\textbf{Lecturer:} Model interstitial H in bulk Nb as a proton of mass $M=1.007$~amu at position $\mathbf R$ in an infinite free-electron gas at zero temperature, with an assumed Fermi energy $E_F=5$~eV. Its screened potential $V$ is assumed spherical, short-ranged and to shift the s wave alone. Find the friction tensor, the energy decay time of a slow vibration, and the drag at speed $v=1000$~m/s.

\textbf{Student:} Born--Oppenheimer forces don't depend on velocity. Where does drag come from?

\textbf{Lecturer:} From the electrons' lag. Take independent electrons with a real Hamiltonian $h(\mathbf R)$ and density matrix $f(h)+\rho_1$ per spin, $f$ being the Fermi function. With $\partial_a=\partial/\partial R_a$ and repeated Cartesian indices summed, von Neumann's equation reads
\begin{equation}
\dot\rho_1=-\frac{i}{\hbar}[h,\rho_1]-v_b\,\partial_b f(h).
\end{equation}
To first order in velocity, freeze $\mathbf R$ and switch the source on as $e^{\gamma t}$. In the eigenbasis of $h$, with $\hbar\omega_{mn}=E_m-E_n$ and $f_m=f(E_m)$,
\begin{equation}
(\rho_1)_{mn}=-\frac{v_b(\partial_b h)_{mn}}{\gamma+i\omega_{mn}}\,\frac{f_m-f_n}{E_m-E_n},
\end{equation}
the last quotient becoming $df/dE$ at equal energies. The extra force, $-\mathrm{Tr}[\partial_a h\,\rho_1]=-\eta_{ab}v_b$, defines the friction tensor.

\textbf{Student:} But that denominator is complex.

\textbf{Lecturer:} Choose real eigenstates. Then $(\partial_a h)_{nm}(\partial_b h)_{mn}$ is symmetric in $m,n$, so the imaginary part cancels. Taking the continuum limit first and then $\gamma\to0^+$ turns $\gamma/(\gamma^2+\omega_{mn}^2)$ into $\pi\hbar\,\delta(E_m-E_n)$. Per spin,
\begin{equation}\label{eq:friction}
\eta_{ab}=\pi\hbar\int dE\left(-\frac{df}{dE}\right)\mathrm{Tr}\big[\partial_a h\,\delta(E-h)\,\partial_b h\,\delta(E-h)\big].
\end{equation}

\textbf{Student:} Couldn't that push the proton forward?

\textbf{Lecturer:} No. Cyclicity of the trace makes $\eta$ symmetric, and $v_a\eta_{ab}v_b$ sums $|(v_a\partial_a h)_{mn}|^2$ with non-negative weights: $\eta$ is positive semidefinite.

\textbf{Student:} I'd trust the golden rule more.

\textbf{Lecturer:} Bind the proton harmonically along $x$ with angular frequency $\omega$. The squared displacement matrix element between the lowest two levels is $\hbar/2M\omega$. Downward minus upward rate gives the energy decay rate per spin,
\begin{equation}
\Gamma=\frac{\pi}{M\omega}\sum_{mn}|(\partial_x h)_{mn}|^2(f_n-f_m)\,\delta(E_m-E_n-\hbar\omega).
\end{equation}
As $\omega\to0$, $f_n-f_m\to-\hbar\omega\,df/dE$, so $\Gamma\to\eta_{xx}/M$.

\textbf{Student:} Still, the trace needs scattering states, not plane waves.

\textbf{Lecturer:} Use them. Measure $r$ from the proton and set $U=2m_eV/\hbar^2$, $E=\hbar^2k^2/2m_e$ and $L_l=-\partial_r^2+l(l+1)/r^2+U-k^2$. The regular solutions of $L_lu_l=0$ tend to $\sin(kr-l\pi/2+\varphi_l)$, with phase shifts $\varphi_l$. Differentiating shows that $w=u_l'-(l+1)u_l/r$ obeys $L_{l+1}w=-U'u_l$. Integration by parts then gives
\begin{equation}
\int_0^\infty u_{l+1}U'u_l\,dr=\big[u_{l+1}w'-u_{l+1}'w\big]_0^\infty=k^2\sin(\varphi_l-\varphi_{l+1}).
\end{equation}
The energy-normalised states are $\sqrt{2m_e/(\pi\hbar^2k)}\,u_lY/r$, with real spherical harmonics $Y$. Since $\partial_a h=-V'r_a/r$ changes $l$ by one, the surviving element joins s to p$_a$. Its angular factor is $1/\sqrt3$, so its square is $k^2\sin^2\varphi_0/3\pi^2$. At zero temperature $-df/dE=\delta(E-E_F)$; two orderings in Eq.~\eqref{eq:friction} and two spins give
\begin{equation}
\eta^{\mathrm{tot}}_{ab}=\eta_0\,\delta_{ab},\qquad \eta_0=\frac{4\hbar k_F^2}{3\pi}\sin^2\varphi_0(E_F).
\end{equation}

\textbf{Student:} You never gave me $\varphi_0$.

\textbf{Lecturer:} Friedel's sum rule for a completely screened unit charge, $2\varphi_0(E_F)/\pi=1$, fixes it at $\pi/2$. With $k_F=\sqrt{2m_eE_F}/\hbar=11.46$~nm$^{-1}$,
\begin{equation}
\eta_0=\frac{4}{3\pi}\,(0.06351\ \mathrm{amu\,nm^2/ps})\,(11.46\ \mathrm{nm^{-1}})^2=3.54\ \mathrm{amu/ps}.
\end{equation}

\textbf{Student:} Then the decay time and the drag are
\begin{equation}
\tau=\frac{M}{\eta_0}=0.285\ \mathrm{ps},\qquad \eta_0v=3.67\ \mathrm{meV}/\mbox{\AA}.
\end{equation}
Are those niobium's values?

\textbf{Lecturer:} They are the model's: they rest on the assumed $E_F$ and s-wave scattering.

The Fermi energy is varied in the plot of the decay time, with $M=1.007$~amu and $\varphi_0=\pi/2$ held fixed. Since $\eta_0\propto k_F^2\propto E_F$, the curve falls as $\tau=3\pi\hbar M/(8m_eE_F)$, passing through 0.285~ps at the marked $E_F=5$~eV. Halve the assumed Fermi energy and the vibration lasts twice as long.

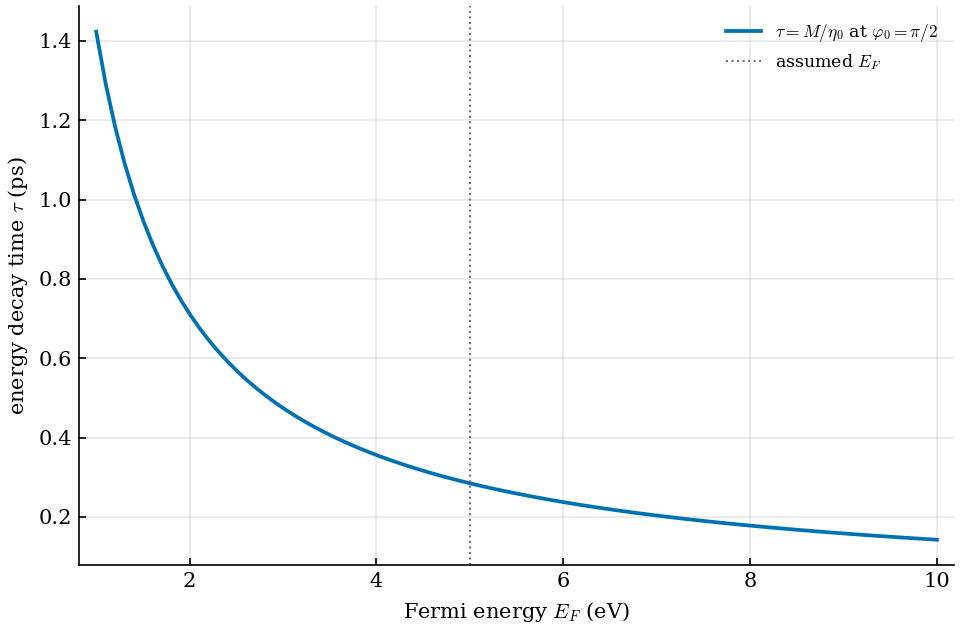

